# Strain anisotropy of a (001) cubic film: margin comments on a wrong contraction

## Beside the premises

**On the geometry.** The axes $x_1,x_2,x_3$ lie along [100], [010] and [001] of a cubic film, with $x_3$ the surface normal. The film is laterally unbounded, uniformly strained and uniformly magnetized along the unit vector

$$\boldsymbol\alpha=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta),$$

so $\theta$ is measured from the normal. The strains $\varepsilon_{ij}$ are tensor components, positive in tension and measured from the cubic reference lattice.

**On "in-plane strain $e$".** A rigid substrate imposes $\varepsilon_{11}=\varepsilon_{22}=e$ and $\varepsilon_{12}=0$. This in-plane strain is a multiple of the unit matrix, so a rotation about the normal leaves it unchanged. The angle between the cube axes of film and substrate therefore drops out once $e$ is given. The top surface carries no traction.

**On the energy.** The strain is taken to be small and the temperature fixed. The energy density is $f=f_{\rm el}+f_{\rm me}$, with constant coefficients:

$$f_{\rm el}=\tfrac12c_{11}(\varepsilon_{11}^2+\varepsilon_{22}^2+\varepsilon_{33}^2)+c_{12}(\varepsilon_{11}\varepsilon_{22}+\varepsilon_{22}\varepsilon_{33}+\varepsilon_{33}\varepsilon_{11})+2c_{44}(\varepsilon_{12}^2+\varepsilon_{13}^2+\varepsilon_{23}^2),\tag{1}$$

$$f_{\rm me}=B_1(\alpha_1^2\varepsilon_{11}+\alpha_2^2\varepsilon_{22}+\alpha_3^2\varepsilon_{33})+2B_2(\alpha_1\alpha_2\varepsilon_{12}+\alpha_1\alpha_3\varepsilon_{13}+\alpha_2\alpha_3\varepsilon_{23}).\tag{2}$$

We take $c_{11}>c_{12}>0$ and $c_{44}>0$, which makes (1) positive definite. The elastic normal stress follows from (1):

$$\sigma_{33}=\frac{\partial f_{\rm el}}{\partial\varepsilon_{33}}=c_{11}\varepsilon_{33}+c_{12}(\varepsilon_{11}+\varepsilon_{22}),\tag{3}$$

and likewise for $\sigma_{11}$ and $\sigma_{22}$. The total stress along the normal contains the further term $B_1\cos^2\theta$ from (2). An anisotropy energy is written as $K\sin^2\theta$, so that $K>0$ favours the normal.

**On the numbers for Fe on MgO(001).** The film is given the compiled values of bulk Fe at 300 K, $c_{11}$ = 232.2 GPa and $c_{12}$ = 135.6 GPa (Sha 2006). The MgO is represented by the rigid substrate, so its elastic constants do not enter. The strain $e$ = 1 % and the coupling $B_1$ = −3 MJ/m³ are assumed parameters. Ratios of elastic constants below belong to bulk Fe, while the stresses and energies belong to this model film.

## Beside the wrong attempt

**This attempt is wrong, and so is its answer (W3).** It starts by putting the imposed strains into (2), with no shear and with $\varepsilon_{33}$ independent of $\theta$:

$$f_{\rm me}=B_1\left(e\sin^2\theta+\varepsilon_{33}\cos^2\theta\right)=B_1\varepsilon_{33}+B_1(e-\varepsilon_{33})\sin^2\theta.\tag{W1}$$

It then argues that a solid stretched by $e$ contracts sideways by Poisson's ratio times $e$, and takes the ratio for a cube axis:

$$\varepsilon_{33}=-\nu e,\qquad \nu=\frac{c_{12}}{c_{11}+c_{12}}\qquad\text{(wrong for the film)}.\tag{W2}$$

The coefficient of $\sin^2\theta$ becomes

$$K_{\rm W}=B_1e\,(1+\nu)\qquad\text{(wrong)}.\tag{W3}$$

The Fe constants give $\nu$ = 0.369, and the wrong answer for the model film is $K_{\rm W}$ = −41.1 kJ/m³.

## Beside the symptom

**On checks that miss the fault.** The expression (W3) has the dimension of an energy density, vanishes without strain and reverses with the sign of $e$. Any positive dimensionless factor in place of $1+\nu$ would share these properties. A check of that factor has to involve the boundary condition, which the attempt has not used.

**On "stress-free top surface".** For fields that are uniform in the plane, mechanical equilibrium requires the total stress components with index pairs 13, 23 and 33 to be independent of $x_3$. They vanish at the free surface, so they vanish through the whole thickness. Inserting (W2) in (3) gives instead

$$\sigma_{33}^{\rm W}=(2c_{12}-\nu c_{11})\,e=\nu\,(c_{11}+2c_{12})\,e.\tag{4}$$

This is the symptom: the supposedly free surface carries a normal stress of 1.86 GPa in the model film. The magnetic term $B_1\cos^2\theta$ has a magnitude of at most 3 MPa and cannot cancel it. The state (W2) describes a stretched film whose top face is also pulled outward by an external load.

**On a second symptom, without numbers.** In the absence of shear, (1) can be regrouped as

$$f_{\rm el}=\frac{c_{11}+2c_{12}}{6}(\operatorname{tr}\varepsilon)^2+\frac{c_{11}-c_{12}}{6}\sum_{i<j}(\varepsilon_{ii}-\varepsilon_{jj})^2.$$

Let $c_{11}$ grow without bound at fixed $c_{11}-c_{12}$, which makes the solid incompressible and sends $\nu$ to 1/2. The choice $\varepsilon_{33}=-2e$ preserves the volume and has the finite energy $3(c_{11}-c_{12})e^2$. The choice (W2) gives $\operatorname{tr}\varepsilon=(2-\nu)e\to3e/2$, and its energy diverges. A film free to adjust its thickness therefore does not settle in the state (W2).

## Beside the faulty line

**On what $\nu$ means.** The faulty line is (W2). The ratio $\nu$ is defined for uniaxial stress, with $\sigma_{11}\neq0$ and $\sigma_{22}=\sigma_{33}=0$. Symmetry then gives $\varepsilon_{22}=\varepsilon_{33}$, and (3) becomes

$$0=c_{12}\varepsilon_{11}+(c_{11}+c_{12})\varepsilon_{33},$$

so that $\varepsilon_{22}=\varepsilon_{33}=-\nu\varepsilon_{11}$. The formula for $\nu$ is correct, but its premise requires $\varepsilon_{22}=-\nu e$, whereas the substrate imposes $\varepsilon_{22}=+e$. The attempt has borrowed the response to a different load.

**On the two missing factors.** The uniaxial solution has $\sigma_{11}=E\varepsilon_{11}$, with Young's modulus $E=c_{11}-2\nu c_{12}$. Superposing two such loads of equal stress $\sigma$, one along $x_1$ and one along $x_2$, gives

$$e=\frac{(1-\nu)\,\sigma}{E},\qquad \varepsilon_{33}=-\frac{2\nu\sigma}{E}.$$

Eliminating $\sigma$ leaves

$$\varepsilon_{33}=-\frac{2\nu}{1-\nu}\,e=-\frac{2c_{12}}{c_{11}}\,e.\tag{5}$$

The factor 2 appears because both loads thin the film. The factor $1/(1-\nu)$ appears because each load shortens the film along the other in-plane axis, so more stress is needed to reach the strain $e$. Doubling $\nu$ restores the first factor and still omits the second.

**On a contraction ratio above one.** For the Fe constants $2c_{12}/c_{11}$ = 1.17, so the normal strain is larger in magnitude than the in-plane strain. The premise $c_{11}>c_{12}$ bounds $\nu$ by 1/2, but it bounds $2c_{12}/c_{11}$ by 2. The value is therefore compatible with elastic stability.

## Beside the mended derivation

**On which strains are free.** The substrate fixes three strain components and leaves $\varepsilon_{33}$, $\varepsilon_{13}$ and $\varepsilon_{23}$ to adjust. With the fixed components inserted, (1) and (2) give

$$\begin{aligned}f={}&(c_{11}+c_{12})e^2+\tfrac12c_{11}\varepsilon_{33}^2+2c_{12}e\,\varepsilon_{33}+2c_{44}(\varepsilon_{13}^2+\varepsilon_{23}^2)\\&+B_1(e\sin^2\theta+\varepsilon_{33}\cos^2\theta)+2B_2\alpha_3(\alpha_1\varepsilon_{13}+\alpha_2\varepsilon_{23}).\end{aligned}\tag{6}$$

The derivatives of $f$ with respect to the three free strains are proportional to the three components of the surface traction. Minimizing (6) is thus the same as imposing the free surface, and it yields

$$\varepsilon_{33}=-\frac{2c_{12}e+B_1\cos^2\theta}{c_{11}},\qquad \varepsilon_{i3}=-\frac{B_2\,\alpha_i\alpha_3}{2c_{44}}\quad(i=1,2).\tag{7}$$

The part proportional to $e$ reproduces (5). The remainder is the magnetostriction of the clamped film, which (W1) left out.

**On substituting back.** Each free strain $u$ enters (6) in the form $\tfrac12au^2+bu$, whose minimum is $-b^2/2a$. Hence

$$f_{\min}=(c_{11}+c_{12})e^2+B_1e\sin^2\theta-\frac{(2c_{12}e+B_1\cos^2\theta)^2}{2c_{11}}-\frac{B_2^2\sin^2\theta\cos^2\theta}{2c_{44}}.$$

The cross term of the square is $-(2c_{12}/c_{11})B_1e\cos^2\theta$. Writing $\cos^2\theta=1-\sin^2\theta$ in it and collecting the angle-independent terms in $f_0$ gives

$$f_{\min}=f_0+K_{\rm me}\sin^2\theta-\frac{B_1^2}{2c_{11}}\cos^4\theta-\frac{B_2^2}{2c_{44}}\sin^2\theta\cos^2\theta,\tag{8}$$

$$\boxed{K_{\rm me}=B_1e\left(1+\frac{2c_{12}}{c_{11}}\right)}\tag{9}$$

The result holds under the premises used: the energy (1) and (2), a uniform (001) film, equal in-plane strains fixed by a rigid substrate, and a traction-free top surface.

**On the last two terms of (8).** Neither contains $e$, so $K_{\rm me}\sin^2\theta$ is the whole strain-dependent anisotropy of this energy. The $B_2$ term vanishes both along the normal and in the plane. The $B_1^2$ term adds $B_1^2/2c_{11}$ to the energy difference between those orientations. In the model film this is 19.4 J/m³, less than a thousandth of $|K_{\rm me}|$. Both terms are dropped from here on, together with the magnetostrictive parts of (7).

**On the two symptoms.** The strain (5) makes (3) vanish, so the surface is free. It also gives $\operatorname{tr}\varepsilon=2e(c_{11}-c_{12})/c_{11}$, which tends to zero in the incompressible limit. Both symptoms have disappeared.

**On "perpendicular".** The bracket in (9) is positive, so strain favours the normal when $B_1e>0$ and the plane when $B_1e<0$. With the assumed negative $B_1$, the assumed tension favours the plane. A compression of the same magnitude gives a perpendicular contribution of 65.0 kJ/m³.

**On the same result in terms of stress.** For an unclamped crystal magnetized along [100], setting the total stresses to zero gives $\varepsilon_{11}-\varepsilon_{22}=-B_1/(c_{11}-c_{12})$. Define the magnetostriction constant by equating this difference to $\tfrac32\lambda_{100}$. In the film, the strain (5) leaves the in-plane stress

$$\sigma=(c_{11}+c_{12})e+c_{12}\varepsilon_{33}=\frac{(c_{11}-c_{12})(c_{11}+2c_{12})}{c_{11}}\,e.$$

Multiplying the two expressions shows that (9) is equivalent to $K_{\rm me}=-\tfrac32\lambda_{100}\sigma$. Tension therefore favours the normal when $\lambda_{100}$ is negative.

## Beside the size of the error

**On the ratio.** The two brackets have the same numerator:

$$1+\nu=\frac{c_{11}+2c_{12}}{c_{11}+c_{12}},\qquad 1+\frac{2c_{12}}{c_{11}}=\frac{c_{11}+2c_{12}}{c_{11}}.$$

Their quotient is

$$\frac{K_{\rm W}}{K_{\rm me}}=\frac{c_{11}}{c_{11}+c_{12}}=1-\nu.\tag{10}$$

The slip preserves the sign and loses the fraction $\nu$ of the magnitude. With the Fe constants, the wrong answer is 36.9 % too small in magnitude, independently of the assumed $B_1$ and $e$. For the model of Fe on MgO(001), the two calculations compare as follows.

| Quantity | Wrong attempt | Mended |
|---|---|---|
| $\varepsilon_{33}/e$ | −0.369 | −1.17 |
| $K/(B_1e)$ | 1.37 | 2.17 |
| $\sigma_{33}$ (GPa) | 1.86 | 0 |
| $K$ (kJ/m³) | −41.1 | −65.0 |

**On reading the formula backwards.** Suppose that $B_1$ is inferred from a given slope $dK/de$. Dividing that slope by $1+\nu$ instead of $1+2c_{12}/c_{11}$ overestimates $|B_1|$ by the factor $1/(1-\nu)$, which is 1.58 for the Fe constants.

The mended result (9) and the wrong result (W3) are compared in the plot as $K/(B_1e)$, which depends only on $c_{12}/c_{11}$, over the whole range allowed by $c_{11}>c_{12}>0$. The curves meet only as $c_{12}\to0$, where the film does not contract, and they tend to 3 and 3/2 in the incompressible limit, where the slip loses half of the anisotropy. At the marked ratio of bulk Fe, $c_{12}/c_{11}$ = 0.584, they give 2.17 and 1.37.

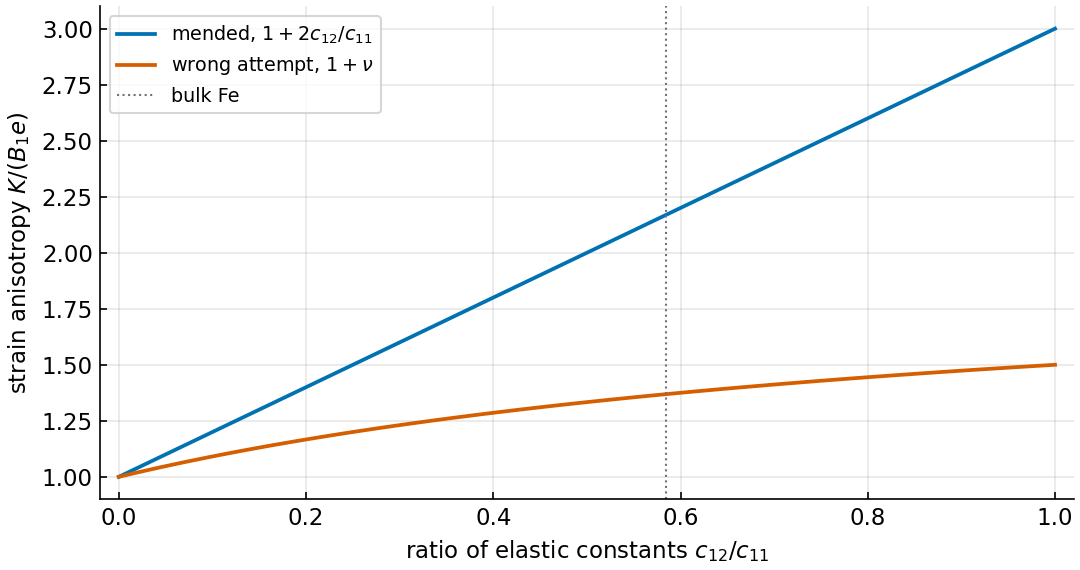

**On the barrier of a memory cell.** Consider a model cell of thickness $t$ and area $A$ that reverses by uniform rotation and keeps the strain and the demagnetizing energy of the unbounded film. Its anisotropy is taken to consist of an interface term, the shape term and the strain term:

$$K_{\rm eff}=\frac{K_s}{t}-\frac12\mu_0M_s^2+K_{\rm me}.$$

For $K_{\rm eff}>0$ the minima lie along the normal, and the barrier at $\theta=\pi/2$ gives the thermal stability factor $\Delta=K_{\rm eff}At/k_BT$. Assume $K_s$ = 2 mJ/m² for both interfaces together, a saturation magnetization $M_s$ = 1700 kA/m, $t$ = 1 nm and $A$ = 1600 nm².

With the assumed tension, $K_{\rm eff}$ = 119 kJ/m³ and $\Delta$ = 46.0 at 300 K. The wrong attempt gives 143 kJ/m³ and $\Delta_{\rm W}$ = 55.3. By (10), the difference is

$$\Delta_{\rm W}-\Delta=-\frac{\nu K_{\rm me}At}{k_BT},$$

which equals 9.26 and contains neither $K_s$ nor $M_s$. Take the Arrhenius law $\tau=\tau_0\exp\Delta$ for the retention time, with the same attempt time $\tau_0$ in both calculations. The slip then overestimates the retention time of the model cell by a factor of 1.1 × 10⁴.